# What sets the wall slope and the etch rate when a point defect drives the etching of Si(111)?

**Question**

I am modelling alkaline etching of a Si(111) terrace on a kinetic Monte Carlo lattice with an artificial point source: at one site the top atom is removed by force at regular intervals. Each removal starts a pit one layer deep, which spreads by step flow. How do the slope of the resulting pit and the etch rate follow from the source frequency and the step speed? And if I put in several sources, do their rates add, so that the etch rate grows with the defect density?

**Answer**

A source that opens layers of height $h$ at frequency $w$, with steps spreading at speed $v$, digs a pit whose walls have the slope $\tan\theta=hw/v$. With several well separated sources, the surface descends in the long run at $hw_*$, where $w_*$ is the highest frequency present. The derivation below gives both results and fixes what "well separated" means.

## Premises

Let $\mathbf r$ be the position in the (111) plane. The surface is flat at $t=0$. The number of layers removed at $\mathbf r$ by time $t$ is $N(\mathbf r,t)$, and the depth $D=hN$ is counted positive downward.

- **P1. Layers.** The crystal is a stack of identical layers of height $h$. Atoms leave at steps and at sources, and nowhere else.
- **P2. Step flow.** The random removal of step atoms is replaced by a steady motion. A pit opened at a point grows as an equilateral triangle. Its edges move along fixed outward unit normals $\mathbf n_1,\mathbf n_2,\mathbf n_3$, which are $2\pi/3$ apart, at a constant speed $v$ that does not depend on the distance to other steps.
- **P3. Merging.** Steps of the same layer annihilate where they meet. The region removed from a layer is the union of the triangles opened in it.
- **P4. Sources.** Source $i$ stays at $\mathbf r_i$ and persists to any depth. It fires periodically at frequency $w_i$, first at a time $s_i$ with $0<s_i\le 1/w_i$. Each firing opens a pit in whichever layer is then exposed at $\mathbf r_i$. A step arriving at that instant counts as having passed.
- **P5. Separation.** Any two sources are at least $2v/w_*$ apart, where $w_*=\max_i w_i$.

The surface is a finite patch or a periodically repeated cell. In the second case the periodic images count as sources.

## 1. The travel time of a step

A pit opened at the origin at time zero covers, at time $t$, the points with $\mathbf n_j\cdot\mathbf r\le vt$ for all three $j$. Its edge therefore reaches $\mathbf r$ after the time

$$T(\mathbf r)=\frac1v\max_j\,\mathbf n_j\cdot\mathbf r . \tag{1}$$

The maximum of a sum cannot exceed the sum of the maxima, so

$$T(\mathbf a+\mathbf b)\le T(\mathbf a)+T(\mathbf b). \tag{2}$$

Every direction lies within $\pi/3$ of one of the normals, and $\cos(\pi/3)=1/2$, so

$$\frac{|\mathbf r|}{2v}\le T(\mathbf r)\le\frac{|\mathbf r|}{v}. \tag{3}$$

## 2. The rule for the depth

Let a firing $e$ take place at $(\mathbf r_e,t_e)$ and open layer number $n_e$, counted from the top. Say that $e$ has *reached* $(\mathbf r,t)$ if $t_e+T(\mathbf r-\mathbf r_e)\le t$.

If $n_e>1$, the layer above was already gone at that site. By P3 there is then an earlier firing $e'$, a *predecessor*, with

$$n_{e'}=n_e-1,\qquad t_e-t_{e'}\ge T(\mathbf r_e-\mathbf r_{e'}). \tag{4}$$

Suppose that $e$ has reached $(\mathbf r,t)$. Equations (2) and (4) give

$$t_{e'}+T(\mathbf r-\mathbf r_{e'})\le t_{e'}+T(\mathbf r_e-\mathbf r_{e'})+T(\mathbf r-\mathbf r_e)\le t ,$$

so its predecessor has reached that point too. No step overtakes the one above it, and no overhang forms. Hence

$$N(\mathbf r,t)=\max\{\,n_e:\ e\text{ has reached }(\mathbf r,t)\,\}, \tag{5}$$

with $N=0$ if no firing has reached the point.

## 3. One source: the wall slope

Put a single source at the origin and let it fire at $t=k/w$, with $k=1,2,\dots$ The $k$th firing opens layer $k$, and it has reached $\mathbf r$ when $k\le w[t-T(\mathbf r)]$. By (5),

$$D(\mathbf r,t)=h\,\big\lfloor w\,[t-T(\mathbf r)]\big\rfloor\qquad\text{for } t\ge T(\mathbf r), \tag{6}$$

where $\lfloor x\rfloor$ is the largest integer not above $x$.

On wall $j$, step $k$ lies on the line $\mathbf n_j\cdot\mathbf r=v(t-k/w)$. Successive steps are thus separated by terraces of width

$$\ell=\frac vw .$$

The depth changes by $h$ for each terrace. The angle $\theta$ between the wall and the (111) plane, measured perpendicular to the steps, therefore obeys

$$\boxed{\tan\theta=\frac h\ell=\frac{hw}{v}} \tag{7}$$

Dropping the floor in (6) gives the envelope of the staircase, $hw[t-T(\mathbf r)]$. This is an inverted triangular pyramid whose walls have a gradient of magnitude $hw/v$. Every point inside it descends at $hw$, so the pit deepens and widens at constant slope.

The opening is a triangle of inradius $vt$, side $2\sqrt3\,vt$ and area $3\sqrt3\,v^2t^2$. The apex lies at depth $hwt$. The volume of the envelope is one third of their product:

$$V=\sqrt3\,hw\,v^2t^3 . \tag{8}$$

With $\rho$ identical sources per unit area, the mean depth of the envelope is $\rho V$ until the pits touch. At this early stage the etch rate is proportional to the defect density.

## 4. Many sources: the etch rate

By P4, a weak source keeps firing after the steps of a stronger one have run over it. To find out whether its firings add to the rate, bound the depth from both sides.

**Lower bound.** Each firing of a most active source opens a deeper layer than its previous firing did. Its $k$th firing therefore opens layer $k$ or a deeper one, and it occurs no later than $k/w_*$. Let $T_{\max}$ be the longest travel time from the nearest such source, in the sense of (1), to a point of the surface. It is finite because the patch or cell is finite. Equation (5) and $\lfloor x\rfloor>x-1$ give

$$N>w_*(t-T_{\max})-1 .$$

**Upper bound.** Suppose that $N(\mathbf r,t)=n\ge1$. Start from the firing that opened layer $n$ and follow predecessors back to layer 1. This gives a chain of $n$ firings at times $0<t_1<\dots<t_n\le t$. Two consecutive members are related in one of two ways:

- They belong to the same source $i$. They are then at least $1/w_i\ge1/w_*$ apart in time.
- They belong to different sources. By (4), (3) and P5 they are then at least $(2v/w_*)/(2v)=1/w_*$ apart in time.

Adding the $n-1$ intervals gives $t>(n-1)/w_*$, that is, $N<w_*t+1$.

Together the bounds read

$$hw_*(t-T_{\max})-h<D(\mathbf r,t)<hw_*t+h . \tag{9}$$

Divide by $t$ and let $t\to\infty$. At every point the etch rate is

$$\boxed{R=\lim_{t\to\infty}\frac Dt=hw_*} \tag{10}$$

Under P1 to P5, this rate contains neither the step speed nor the number of sources. Adding sources that respect P5 leaves $R$ unchanged unless one of them has a frequency above $w_*$.

**P5 cannot simply be dropped.** Take two sources of equal frequency $w$ that fire half a period apart and are closer than $v/(2w)$. By (3), each pit covers the other site before that site fires. Every firing then opens a new layer, and the rate is $2hw$.

## 5. What the density does control

Place identical sources, all firing at $t=k/w$, on a triangular lattice of spacing $L$ whose rows are parallel to the steps. This is one source in a periodic rhombic cell, with density $\rho=2/(\sqrt3L^2)$.

Consider one layer, and let $a$ be the time since its pits were opened. The pits touch corner to corner when their side $2\sqrt3\,va$ equals $L$. What remains of the layer is a set of inverted triangles of the same side. Their edges move inward at $v$, so they vanish after an equal time again. Hence

$$T_{\max}=\frac{L}{\sqrt3\,v}. \tag{11}$$

With $u=a/T_{\max}$, the areas of these triangles give the cleared fraction of the layer:

$$f=\begin{cases}2u^2, & 0\le u\le \tfrac12,\\ 1-2(1-u)^2, & \tfrac12\le u\le1 .\end{cases}$$

Let $\tau(\mathbf r)$ be the shortest travel time from any source to $\mathbf r$. Since $f$ is the fraction of the surface with $\tau\le a$, the area average of $\tau$ is

$$\langle\tau\rangle=T_{\max}\int_0^1(1-f)\,du=\tfrac12T_{\max}.$$

All sources open layer $k$ at their $k$th firing, so (5) gives $D=h\lfloor w(t-\tau)\rfloor$ for $t\ge T_{\max}$. From then on every point loses one layer per period.

The mean of $\lfloor x\rfloor$ over a unit interval centred on $x_0$ is $x_0-\tfrac12$. Average $D$ over the area and over one period centred on $t$, with $t\ge T_{\max}+1/(2w)$. Using (7) and (11),

$$\langle D\rangle=hwt-\Delta,\qquad \Delta=\frac{hwT_{\max}+h}{2}=\frac{L\tan\theta}{2\sqrt3}+\frac h2 . \tag{12}$$

The density thus sets the duration $T_{\max}$ of the transient and a constant lag $\Delta$ in depth. It does not enter the rate that follows.

## 6. Numerical illustration

For the model Si(111) terrace, assume a layer height $h$ = 0.3 nm, a step speed $v$ = 30 nm/s and a source frequency $w$ = 5 s⁻¹. The results belong to this model with these assumed parameters.

The terraces on the pit walls are $\ell$ = 6 nm wide. Equation (7) gives $\tan\theta$ = 0.0500, or $\theta$ = 2.86°. P5 requires the sources to be at least 12 nm apart, which both of the following periodic cells satisfy.

| Quantity | Small cell | Large cell |
|---|---|---|
| Side $L$ (nm) | 120 | 240 |
| Source density $\rho$ (cm⁻²) | 8.02 × 10⁹ | 2.00 × 10⁹ |
| Transient $T_{\max}$ (s) | 2.31 | 4.62 |
| Lag $\Delta$ (nm) | 1.88 | 3.61 |
| Mean depth at $t$ = 10 s (nm) | 13.1 | 11.4 |
| Etch rate $R$ (nm/s) | 1.50 | 1.50 |

The densities differ by a factor of 4, and the etch rates are equal.

The two curves of mean depth against time end up parallel, both rising at $hw$ = 1.50 nm/s. They are obtained by adding the cleared fractions $f$ of all layers, for $L$ = 120 nm and $L$ = 240 nm at the same $h$, $v$ and $w$. The small cell, with its denser sources, etches faster at first, but after its own $T_{\max}$ each curve follows the straight line (12), which extrapolates to $-\Delta$ at $t=0$.

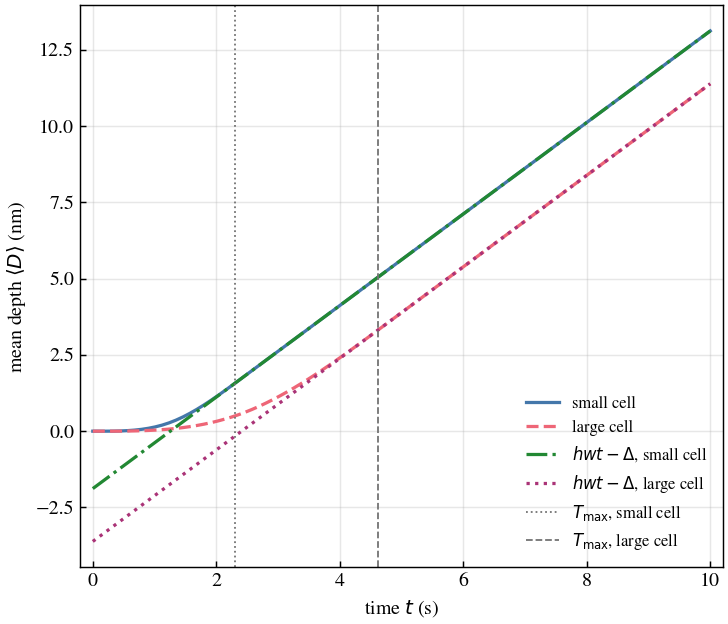

Now add to the small cell a second source, of assumed frequency 3 s⁻¹, at 30 nm from the first. P5 still holds. If the two rates added, the depth after 100 s would be about 240 nm. By (9), the depth at every point lies between 146.2 nm and 150.3 nm, and the terrace descends at the 1.50 nm/s set by the more active source.